## Appendix: Linear response to acid noise in an overbaked contact hole

**Premises.** A voxel of a chemically amplified resist holds $B$ protecting groups and a random number $n$ of acid molecules, Poisson distributed with mean $\bar n$. The relative acid variance is then $r^2 = 1/\bar n$. The acid acts as a catalyst, is not lost during the bake, and reaches all groups of the voxel equally. At given $n$ each group survives independently with probability

$$S = e^{-Ln/\bar n}, \qquad L = K\bar h,$$

where $\bar h$ is the mean acid concentration and $K$ the rate constant times the bake time. The symbol $m = e^{-L}$ denotes the surviving fraction at mean acid.

**Where the assumption enters.** Let $X$ be the surviving fraction of the $B$ groups. The law of total variance gives, without approximation,

$$\operatorname{Var}X = \frac{\langle S\rangle-\langle S^2\rangle}{B} + \langle S^2\rangle-\langle S\rangle^2 .$$

The assumption under study is that $S$ responds linearly to the acid, $S \approx m\,[1 - L(n-\bar n)/\bar n]$, in the second part, and that $S \approx m$ suffices in the first. With $L=-\ln m$ this yields

$$V_1 = \frac{m(1-m)}{B} + (m\ln m)^2 r^2 .$$

At fixed $r$ the acid term is proportional to $(Le^{-L})^2$. Since $Le^{-L}$ has the derivative $(1-L)e^{-L}$, the term peaks at $L=1$, that is, at $m=1/e$.

**The first correction.** The Poisson average of the exponential is known in closed form. For $q = 1, 2$,

$$\langle S^q\rangle = \exp\!\left[-\bar n\left(1-e^{-qL/\bar n}\right)\right] = \exp\!\left[-qL+\tfrac12 q^2L^2r^2-\tfrac16 q^3L^3r^4+O(r^6)\right].$$

Expanding the outer exponential gives

$$\langle S^2\rangle = m^2\left[1+2L^2r^2+\left(2L^4-\tfrac43L^3\right)r^4+\dots\right],$$

$$\langle S\rangle^2 = m^2\left[1+L^2r^2+\left(\tfrac12L^4-\tfrac13L^3\right)r^4+\dots\right].$$

Count $1/B$ and $r^2$ as small quantities of the same order, at fixed $L$. The second-order terms of $\operatorname{Var}X$ are then

$$\Delta V = \frac{m(1-4m)L^2r^2}{2B} + m^2L^3\left(\tfrac32L-1\right)r^4 .$$

The first term comes from the averaged binomial variance, the second from the curvature of $S$ and the skewness of the Poisson distribution. Relative to the acid term of $V_1$, the second term is $L(\tfrac32L-1)\,r^2$. The expansion therefore requires small $Lr$, not merely small $r$.

**Size in the overbaked hole.** Take $m$ = 0.05, so that $L$ = 3.00. Both terms of $\Delta V$ are positive here, and $V_1$ is too small to this order. For a model voxel with assumed values $B$ = 1000 and $\bar n$ = 100, the relative acid noise is $r$ = 0.100.

| Quantity | Value |
|---|---|
| $V_1$ | 2.72 × 10⁻⁴ |
| Binomial part of $\Delta V$ | 1.79 × 10⁻⁶ |
| Acid part of $\Delta V$ | 2.35 × 10⁻⁵ |
| $V_1+\Delta V$ | 2.97 × 10⁻⁴ |
| $\operatorname{Var}X$ from the closed form | 2.98 × 10⁻⁴ |

The correction amounts to 9.30 % of $V_1$. For the acid term alone, the relative correction is 10.5 $r^2$, against $r^2/2$ at the peak $m=1/e$. Overbaking thus lowers the acid term below its peak while making the linear response a poorer description of it.

The approximate variance divided by the closed-form $\operatorname{Var}X$ is plotted against $m$ for $V_1$ and $V_1+\Delta V$, with $B$ = 1000 and $\bar n$ = 100 held fixed. Towards small $m$, $V_1$ falls increasingly below the closed form, while $V_1+\Delta V$ stays much closer to it.

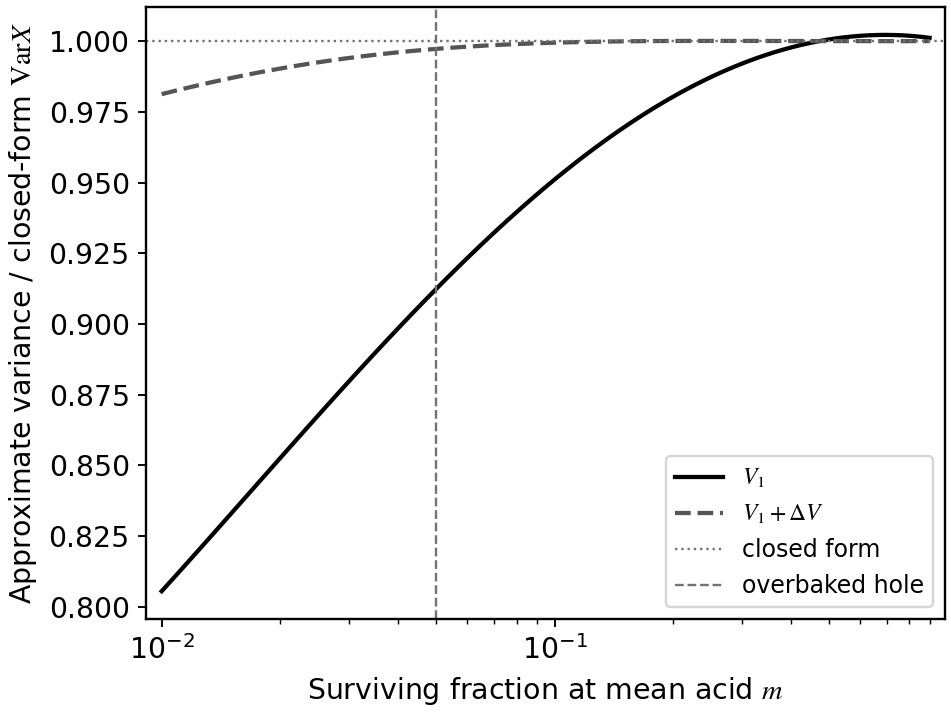

